\section*{Zero-point limit of the isotope effect in ligand protonation}

\subsection*{Statement}

A surface hydroxyl transfers its hydrogen to a ligand of an adsorbed precursor, and the protonated ligand leaves. For an aminosilane on silica the exchange is
\begin{equation}\label{eq:rxn}
{\equiv}\mathrm{Si{-}OL}+\mathrm{X_3Si{-}NR_2}\longrightarrow{\equiv}\mathrm{Si{-}O{-}SiX_3}+\mathrm{LNR_2},
\end{equation}
where L stands for H or D, and X and R are substituents that take no part in the transfer. The reactant is the adsorbed complex of hydroxyl and precursor. Let $k_{\rm H}$ and $k_{\rm D}$ be its first-order rate constants for the transfer, and $w_{\rm H}>w_{\rm D}$ the harmonic wavenumbers of its O--H and O--D stretches. With Planck's constant $h=2\pi\hbar$, the speed of light $c$, Boltzmann's constant $k_B$ and the temperature $T$, define
\begin{equation}\label{eq:u}
\beta=\frac{1}{k_BT},\qquad u_{\rm L}=\beta hc\,w_{\rm L}.
\end{equation}

Suppose that the transfer limits the rate, that the stretch becomes the reaction coordinate, that the other modes are insensitive to the isotope and that there is no tunnelling. Under these conditions, set out as P1 to P5 below, the kinetic isotope effect is
\begin{equation}\label{eq:full}
r\equiv\frac{k_{\rm H}}{k_{\rm D}}=\frac{\sinh(u_{\rm H}/2)}{\sinh(u_{\rm D}/2)}.
\end{equation}
For $hc\,w_{\rm D}\gg k_BT$ it takes the \emph{zero-point limit}
\begin{equation}\label{eq:zp}
\frac{k_{\rm H}}{k_{\rm D}}\simeq r_0=\exp\!\left[\frac{hc\,(w_{\rm H}-w_{\rm D})}{2k_BT}\right].
\end{equation}
The limit lies below the full ratio, and at any temperature the relative difference obeys
\begin{equation}\label{eq:bound}
0<\frac{r}{r_0}-1<\frac{1}{e^{u_{\rm D}}-1}.
\end{equation}
Neither the height of the barrier nor the frequencies of the other modes appear in these results.

\subsection*{Premises and conventions}

\begin{description}
\item[P1. Equilibrium supply.] The transfer is a single step that limits the rate of reaction~\eqref{eq:rxn}. The reactant is in thermal equilibrium, and the states that reach the barrier top from the reactant side carry their equilibrium population.

\item[P2. One potential, one isotopic mass.] Both isotopes move on the same Born--Oppenheimer potential. One coordinate $x$, with momentum $p$ and mass $\mu_{\rm L}$, is the O--L stretch in the reactant well and the reaction coordinate at the barrier top $x^\ddagger$; here $\mu_{\rm D}>\mu_{\rm H}$. The plane $x=x^\ddagger$ is the dividing surface. The barrier top lies at $V^\ddagger$ above the bottom of the well, which is the zero of energy and of $x$.

\item[P3. Insensitive other modes.] The remaining modes separate from $x$, both in the well and on the dividing surface. Their levels, zero-point energies included, are $\epsilon_i$ in the well and $\epsilon_j^\ddagger$ on the surface. The two sets may differ from each other, but neither depends on the isotope.

\item[P4. Harmonic well.] The thermal properties of the reactant stretch are those of a quantum harmonic oscillator with force constant $f$.

\item[P5. Classical passage.] At the dividing surface the motion along $x$ is classical. Each crossing with $p>0$ leads to product, and there is no tunnelling, reflection or recrossing.
\end{description}

By P3 the partition functions of the other modes,
\begin{equation}\label{eq:Z}
Z=\sum_i e^{-\beta\epsilon_i},\qquad Z^\ddagger=\sum_j e^{-\beta\epsilon_j^\ddagger},
\end{equation}
are the same for H and D. The partition function of the reactant is $Q=qZ$, where $q$ belongs to the stretch. By P2 and P4 the stretch has the Hamiltonian
\begin{equation}\label{eq:ham}
\hat H=\frac{p^2}{2\mu}+\frac12\mu\Omega^2x^2,\qquad \Omega=\sqrt{\frac f\mu}=2\pi c\,w,
\end{equation}
with the same $f$ for both isotopes. Hence $u=\beta\hbar\Omega$ and
\begin{equation}\label{eq:wratio}
\frac{w_{\rm D}}{w_{\rm H}}=\sqrt{\frac{\mu_{\rm H}}{\mu_{\rm D}}}.
\end{equation}
The label L is dropped where a formula holds for either isotope.

\subsection*{First derivation: counting states}

This route computes each rate constant in full, as the thermal flux through the dividing surface divided by the sum over reactant states, and then takes the ratio.

\paragraph{Flux in one channel.}
Call each state $j$ of the other modes on the dividing surface a channel. In channel $j$ the total energy is
\begin{equation}\label{eq:E}
E=V^\ddagger+\epsilon_j^\ddagger+\frac{p^2}{2\mu}.
\end{equation}
By P5 a strip of width $\delta x$ at the surface holds $\delta x\,dp/h$ states with momentum between $p$ and $p+dp$. Those with $p>0$ pass through the strip in the time $\mu\,\delta x/p$. The number of states that cross forward per unit time is therefore
\begin{equation}\label{eq:channel}
\frac{p}{\mu}\,\frac{dp}{h}=\frac{dE}{h}.
\end{equation}
The mass has dropped out: at a given energy the heavier isotope moves more slowly, but it has more states per unit energy in the strip by the same factor.

\paragraph{Sum over channels.}
Without tunnelling, channel $j$ carries no flux below its threshold $V^\ddagger+\epsilon_j^\ddagger$ and the full flux~\eqref{eq:channel} above it. With the unit step function $\Theta$, the number of open channels at energy $E$ is
\begin{equation}\label{eq:N}
N(E)=\sum_j\Theta\!\left(E-V^\ddagger-\epsilon_j^\ddagger\right).
\end{equation}
The thresholds contain no zero-point energy of the stretch, because on the dividing surface this coordinate is the direction of passage and has no bound levels. By P2 and P3, $N(E)$ is the same function for both isotopes.

\paragraph{Thermal average.}
By P1 a forward-moving state of energy $E$ is occupied with probability $e^{-\beta E}/Q$. The rate constant is the total forward flux of probability,
\begin{equation}\label{eq:kN}
k=\frac{1}{hQ}\int_0^\infty N(E)\,e^{-\beta E}\,dE .
\end{equation}
Each step in Eq.~\eqref{eq:N} contributes the integral of $e^{-\beta E}$ from its threshold to infinity, which is $\beta^{-1}\exp[-\beta(V^\ddagger+\epsilon_j^\ddagger)]$. Summing over $j$ with Eq.~\eqref{eq:Z} gives
\begin{equation}\label{eq:tst}
k=\frac{k_BT}{h}\,\frac{Z^\ddagger}{Z}\,\frac{e^{-\beta V^\ddagger}}{q}.
\end{equation}
Every factor except $q$ is common to the two isotopes, so that
\begin{equation}\label{eq:qratio}
r=\frac{q_{\rm D}}{q_{\rm H}}.
\end{equation}

\paragraph{Sum over reactant levels.}
The oscillator~\eqref{eq:ham} has the levels $hc\,w\,(n+\frac12)$ with $n=0,1,2,\dots$ Their Boltzmann factors form a geometric series,
\begin{equation}\label{eq:q}
q=\sum_{n=0}^\infty e^{-u(n+1/2)}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)}.
\end{equation}
Insertion in Eq.~\eqref{eq:qratio} proves Eq.~\eqref{eq:full}.

\paragraph{The limit and its bound.}
The middle form of Eq.~\eqref{eq:q} separates the ground level from the excited ones:
\begin{equation}\label{eq:split}
r=e^{(u_{\rm H}-u_{\rm D})/2}\;\frac{1-e^{-u_{\rm H}}}{1-e^{-u_{\rm D}}}.
\end{equation}
By Eq.~\eqref{eq:u} the first factor is $r_0$. Dividing by it and subtracting one leaves
\begin{equation}\label{eq:excess}
\frac{r}{r_0}-1=\frac{e^{-u_{\rm D}}-e^{-u_{\rm H}}}{1-e^{-u_{\rm D}}}.
\end{equation}
This is positive because $u_{\rm H}>u_{\rm D}$. Omitting $e^{-u_{\rm H}}$ enlarges the numerator and gives the upper bound in Eq.~\eqref{eq:bound}. That bound tends to zero as $u_{\rm D}$ grows, which proves Eq.~\eqref{eq:zp}. In this limit both isotopes must reach the same thresholds, and hydrogen starts from a ground level that is higher by
\begin{equation}\label{eq:dE}
\Delta E_0=\tfrac12hc\,(w_{\rm H}-w_{\rm D}),\qquad r_0=e^{\beta\Delta E_0}.
\end{equation}

\subsection*{Second derivation: integration over the mass}

This route treats $\mu$ as a continuous parameter at fixed potential. It finds the response of the rate constant to a small change of mass and integrates that response from one isotope to the other. It uses no energy levels and no result of the first derivation.

\paragraph{Rate as velocity times density.}
By P1 and P5 the rate constant is the product
\begin{equation}\label{eq:vrho}
k=\bar v\,\rho^\ddagger ,
\end{equation}
where $\rho^\ddagger$ is the equilibrium probability per unit length of finding $x$ at $x^\ddagger$, and $\bar v$ is the Maxwell average of the velocity with backward motion counted as zero:
\begin{equation}\label{eq:v}
\bar v=\frac{\int_0^\infty (p/\mu)\,e^{-\beta p^2/2\mu}\,dp}{\int_{-\infty}^{\infty}e^{-\beta p^2/2\mu}\,dp}=\frac{1}{\sqrt{2\pi\beta\mu}}.
\end{equation}
The density is the statistical weight of the barrier top relative to that of the reactant,
\begin{equation}\label{eq:rho}
\rho^\ddagger=B\,\frac{\int_{-\infty}^{\infty}e^{-\beta p^2/2\mu}\,dp}{\operatorname{Tr}e^{-\beta\hat H}} .
\end{equation}
The coefficient $B$ collects the Boltzmann factor of the barrier, the weights of the other modes and a constant normalisation. By P2 and P3 it is independent of $\mu$, so its value is not needed.

\paragraph{Response to the mass.}
At fixed $f$ the mass enters $\hat H$ through the kinetic energy $\hat K=p^2/2\mu$, and $\mu\,\partial\hat H/\partial\mu=-\hat K$. The cyclic property of the trace permits the exponential to be differentiated as if $\hat H$ and $\hat K$ commuted. With $\langle\cdots\rangle$ for the thermal average in the well,
\begin{equation}\label{eq:HF}
\frac{\partial\ln\operatorname{Tr}e^{-\beta\hat H}}{\partial\ln\mu}
=\beta\,\frac{\operatorname{Tr}\bigl(\hat Ke^{-\beta\hat H}\bigr)}{\operatorname{Tr}e^{-\beta\hat H}}
=\beta\langle\hat K\rangle .
\end{equation}
The Gaussian integral in Eq.~\eqref{eq:rho} is proportional to $\mu^{1/2}$, so the logarithmic derivative of $\rho^\ddagger$ is $\frac12-\beta\langle\hat K\rangle$. That of $\bar v$ is $-\frac12$. Their sum is
\begin{equation}\label{eq:law}
\frac{\partial\ln k}{\partial\ln\mu}=-\beta\langle\hat K\rangle .
\end{equation}
The rate constant thus falls with increasing mass, at a pace set by the mean kinetic energy of the stretch in the reactant.

\paragraph{Mean kinetic energy.}
From $[x,p]=i\hbar$ and Eq.~\eqref{eq:ham} follow $[\hat H,x]=-i\hbar p/\mu$ and $[\hat H,p]=i\hbar\mu\Omega^2x$, and hence
\begin{equation}\label{eq:virial}
[\hat H,xp]=-i\hbar\left(\frac{p^2}{\mu}-\mu\Omega^2x^2\right).
\end{equation}
The thermal average of a commutator with $\hat H$ vanishes. The mean kinetic and potential energies are therefore equal, and $\langle\hat K\rangle=\frac12\langle\hat H\rangle$.

To find $\langle\hat H\rangle$, introduce $A=p-i\mu\Omega x$. The same commutators give
\begin{equation}\label{eq:A}
[\hat H,A]=-\hbar\Omega A,\qquad
A^\dagger A=\mu(2\hat H-\hbar\Omega),\qquad
AA^\dagger=\mu(2\hat H+\hbar\Omega).
\end{equation}
By the first relation, the derivative of $e^{\beta\hat H}Ae^{-\beta\hat H}$ with respect to $\beta$ is $-\hbar\Omega$ times that operator itself. It follows that $Ae^{-\beta\hat H}=e^{-u}e^{-\beta\hat H}A$. Moving $A$ once around the trace then yields
\begin{equation}\label{eq:cyc}
\operatorname{Tr}\bigl(e^{-\beta\hat H}A^\dagger A\bigr)
=\operatorname{Tr}\bigl(Ae^{-\beta\hat H}A^\dagger\bigr)
=e^{-u}\operatorname{Tr}\bigl(e^{-\beta\hat H}AA^\dagger\bigr).
\end{equation}
With the other two relations in Eq.~\eqref{eq:A}, this is a linear equation for the mean energy,
\begin{equation}\label{eq:lin}
2\langle\hat H\rangle-\hbar\Omega=e^{-u}\bigl(2\langle\hat H\rangle+\hbar\Omega\bigr).
\end{equation}
Its solution is $\langle\hat H\rangle=\frac12\hbar\Omega\coth(u/2)$, so that
\begin{equation}\label{eq:K}
\beta\langle\hat K\rangle=\frac u4\coth\frac u2=\frac u4+\frac{u}{2(e^u-1)}.
\end{equation}
The first term on the right comes from the kinetic energy $\hbar\Omega/4$ that remains at zero temperature. The second is the thermal part.

\paragraph{Integration.}
Since $u\propto\mu^{-1/2}$ at fixed $f$ and $T$, one has $d\ln\mu=-2\,du/u$. Integrating Eq.~\eqref{eq:law} between the two masses gives
\begin{equation}\label{eq:int}
\ln r=\int_{\mu_{\rm H}}^{\mu_{\rm D}}\beta\langle\hat K\rangle\,\frac{d\mu}{\mu}
=\int_{u_{\rm D}}^{u_{\rm H}}\frac12\coth\frac u2\,du
=\ln\frac{\sinh(u_{\rm H}/2)}{\sinh(u_{\rm D}/2)},
\end{equation}
which is Eq.~\eqref{eq:full}. Integrating the two terms of Eq.~\eqref{eq:K} separately gives instead
\begin{equation}\label{eq:int2}
\ln r=\frac{u_{\rm H}-u_{\rm D}}{2}+\int_{u_{\rm D}}^{u_{\rm H}}\frac{du}{e^u-1}.
\end{equation}
The zero-point kinetic energy has produced $\ln r_0$. The remaining integral is positive and smaller than the same integral extended to infinity, which equals $-\ln(1-e^{-u_{\rm D}})$. Hence $1<r/r_0<1/(1-e^{-u_{\rm D}})$. This is Eq.~\eqref{eq:bound}, and Eq.~\eqref{eq:zp} follows for large $u_{\rm D}$.

\subsection*{What each route assumes}

\paragraph{Common ground.}
Both routes rest on P1 to P5, so their agreement checks the calculation and leaves the premises as conditions of the result. Both obtain Eq.~\eqref{eq:full} without restricting $u$. The condition $u_{\rm D}\gg1$ is an additional one, needed for the zero-point limit. In the opposite limit of small $u$, Eq.~\eqref{eq:full} tends to $u_{\rm H}/u_{\rm D}=\sqrt{\mu_{\rm D}/\mu_{\rm H}}$, whereas $r_0$ tends to one. Equation~\eqref{eq:law} gives the same square root when the equipartition value $\beta\langle\hat K\rangle=\frac12$ is inserted.

\paragraph{Counting states.}
The first route takes as known the density $1/h$ of states in phase space and the spectrum of the oscillator. It refers to the two physical masses and needs none in between. The absence of tunnelling enters through the sharp thresholds in Eq.~\eqref{eq:N}. A constant transmission factor shared by H and D would multiply both rate constants and cancel from $r$.

The harmonic premise P4 enters last, in Eq.~\eqref{eq:q}. Equation~\eqref{eq:qratio} therefore holds for a well of any shape with discrete levels and a finite partition function. When the ground terms dominate both sums, it gives $r\simeq\exp[\beta(E_{0,\rm H}-E_{0,\rm D})]$, with $E_{0,\rm L}$ the ground level of the stretch. P4 is what identifies that level with $hc\,w_{\rm L}/2$.

Of the isotope independence in P3, this route needs no more than that the quotient $Z^\ddagger/Z$ in Eq.~\eqref{eq:tst} be the same for H and D. Let one further separable harmonic mode depend on the isotope, with reduced quanta $s_{\rm L}$ in the well and $s_{\rm L}^\ddagger$ on the dividing surface, defined as in Eq.~\eqref{eq:u}. By Eqs.~\eqref{eq:tst} and~\eqref{eq:q} it multiplies $r$ by
\begin{equation}\label{eq:extra}
\frac{\sinh(s_{\rm H}/2)}{\sinh(s_{\rm D}/2)}\;
\frac{\sinh(s_{\rm D}^\ddagger/2)}{\sinh(s_{\rm H}^\ddagger/2)} .
\end{equation}
The factor is one when $s_{\rm L}^\ddagger=s_{\rm L}$ for both isotopes. A hydroxyl bending mode that keeps its wavenumber on the way to the barrier top thus leaves the result unchanged.

\paragraph{Integration over the mass.}
The second route takes as known the canonical commutator, the canonical ensemble and the Maxwell distribution. It assumes a family of systems with one potential and every mass between $\mu_{\rm H}$ and $\mu_{\rm D}$, with $B$ constant along the family; P2 and P3 are read in this sense. Because $B$ is left undetermined, the route yields the ratio of the rate constants and neither of them separately.

The absence of tunnelling enters through the classical momentum distribution at the barrier top in Eqs.~\eqref{eq:v} and~\eqref{eq:rho}. It makes the contributions $-\frac12$ and $+\frac12$ cancel in Eq.~\eqref{eq:law}. That equation does not use P4, which enters with the commutators that lead to Eq.~\eqref{eq:K}. Since $\langle\hat K\rangle$ is positive, the other four premises already imply $k_{\rm H}>k_{\rm D}$ for a confining well of any shape.

\subsection*{An aminosilane on silica at 350 K}

Consider a model of reaction~\eqref{eq:rxn} that obeys P1 to P5. The mass of the stretch is taken to be the reduced mass of an O--L pair,
\begin{equation}\label{eq:mu}
\mu_{\rm L}=\frac{m_{\rm O}m_{\rm L}}{m_{\rm O}+m_{\rm L}},
\end{equation}
with the atomic masses 15.995 amu for O, 1.008 amu for H and 2.014 amu for D. Equation~\eqref{eq:wratio} then gives a wavenumber ratio $w_{\rm D}/w_{\rm H}$ of 0.7281. The O--H wavenumber is assumed to be 3300 cm$^{-1}$ in the adsorbed complex and 3700 cm$^{-1}$ in the free hydroxyl, before the aminosilane binds. All values below belong to this model. At 350 K the thermal wavenumber $k_BT/hc$ is 243 cm$^{-1}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Complex & Free hydroxyl\\
\hline
$w_{\rm H}$ (cm$^{-1}$) & 3300 & 3700\\
$w_{\rm D}$ (cm$^{-1}$) & 2403 & 2694\\
$u_{\rm H}$ & 13.57 & 15.21\\
$u_{\rm D}$ & 9.88 & 11.07\\
$\Delta E_0$ (meV) & 55.63 & 62.37\\
$r_0$ & 6.32 & 7.91\\
$r/r_0-1$ (parts per million) & 50.1 & 15.3\\
Bound~\eqref{eq:bound} (parts per million) & 51.3 & 15.5\\
\hline
\end{tabular}
\end{center}

In the model complex, hydrogen is transferred 6.32 times as fast as deuterium. By Eq.~\eqref{eq:bound}, $r/r_0-1$ stays below a chosen tolerance $\eta$ if
\begin{equation}\label{eq:Tmax}
T\le\frac{hc\,w_{\rm D}}{k_B\ln(1+1/\eta)} .
\end{equation}
For a tolerance of 0.01 this covers temperatures up to 749 K.

Condition~\eqref{eq:Tmax} marks the range in which the zero-point limit can replace the full ratio, as the plot of $r$ and $r_0$ against temperature shows for the complex with fixed $w_{\rm H}$ of 3300 cm$^{-1}$ and $w_{\rm D}$ of 2403 cm$^{-1}$. Up to the vertical line at 749 K the two curves nearly coincide and fall steeply. At higher temperatures, included only to display the classical limit of the model, they separate: $r$ levels off towards $\sqrt{\mu_{\rm D}/\mu_{\rm H}}$, which is 1.37, while $r_0$ continues towards one.

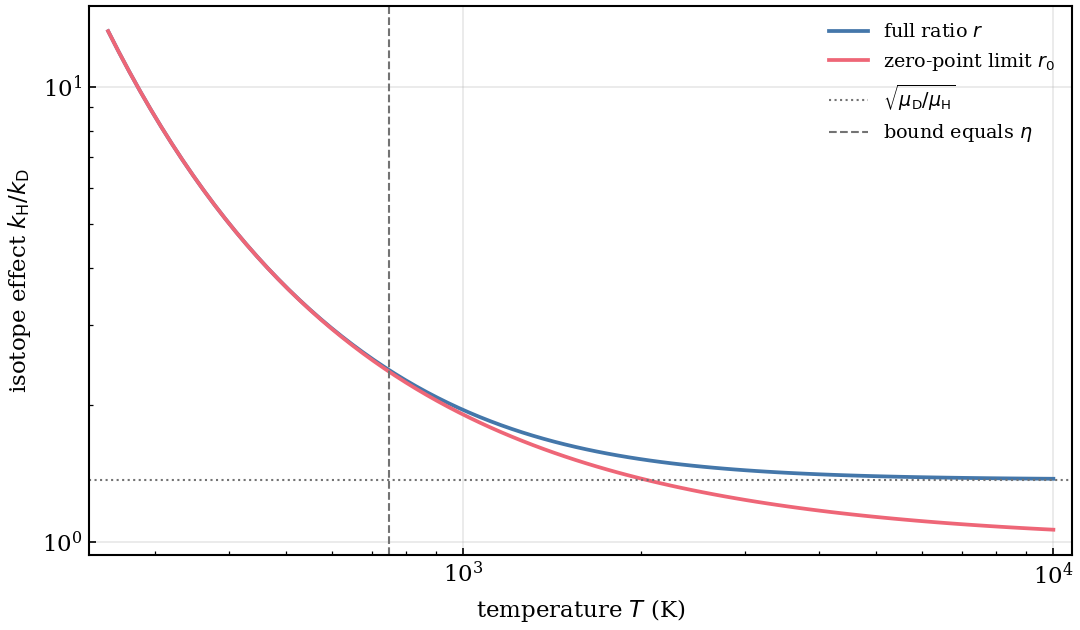

With the activation energy defined as $E_a=-\partial\ln k/\partial\beta$, Eq.~\eqref{eq:full} gives
\begin{equation}\label{eq:Ea}
E_{a,\rm D}-E_{a,\rm H}=\frac{hc}{2}\left(w_{\rm H}\coth\frac{u_{\rm H}}2-w_{\rm D}\coth\frac{u_{\rm D}}2\right).
\end{equation}
This difference tends to $\Delta E_0$ in the zero-point limit. For the complex at 350 K it is 55.61 meV.

The free hydroxyl enters when the rate is counted per unreacted hydroxyl at a given precursor pressure $P$. Let the complex form in a Langmuir equilibrium ahead of the transfer, with binding constant $b_{\rm L}$. The fraction of hydroxyls in a complex is $\theta_{\rm L}=b_{\rm L}P/(1+b_{\rm L}P)$, and the rate per hydroxyl is $k_{\rm L}\theta_{\rm L}$. If the other modes of the free hydroxyl are also insensitive to the isotope, $b_{\rm L}$ is proportional to $q_{\rm L}/q_{\rm L}^{\rm free}$ with a coefficient common to H and D. Equation~\eqref{eq:qratio} then gives $b_{\rm H}/b_{\rm D}=r^{\rm free}/r$, where $r^{\rm free}=q_{\rm D}^{\rm free}/q_{\rm H}^{\rm free}$ is Eq.~\eqref{eq:full} evaluated with the wavenumbers of the free hydroxyl. At equal pressure,
\begin{equation}\label{eq:cover}
\frac{k_{\rm H}\theta_{\rm H}}{k_{\rm D}\theta_{\rm D}}
=r^{\rm free}\,\frac{1+b_{\rm D}P}{1+b_{\rm H}P}
=(1-\theta_{\rm H})\,r^{\rm free}+\theta_{\rm H}\,r .
\end{equation}
The wavenumbers to use in Eq.~\eqref{eq:zp} are therefore those of the free hydroxyl at vanishing coverage of the complex and those of the complex at saturation. In the model at 350 K the isotope effect falls linearly with $\theta_{\rm H}$ between these ends, from 7.91 to 6.32.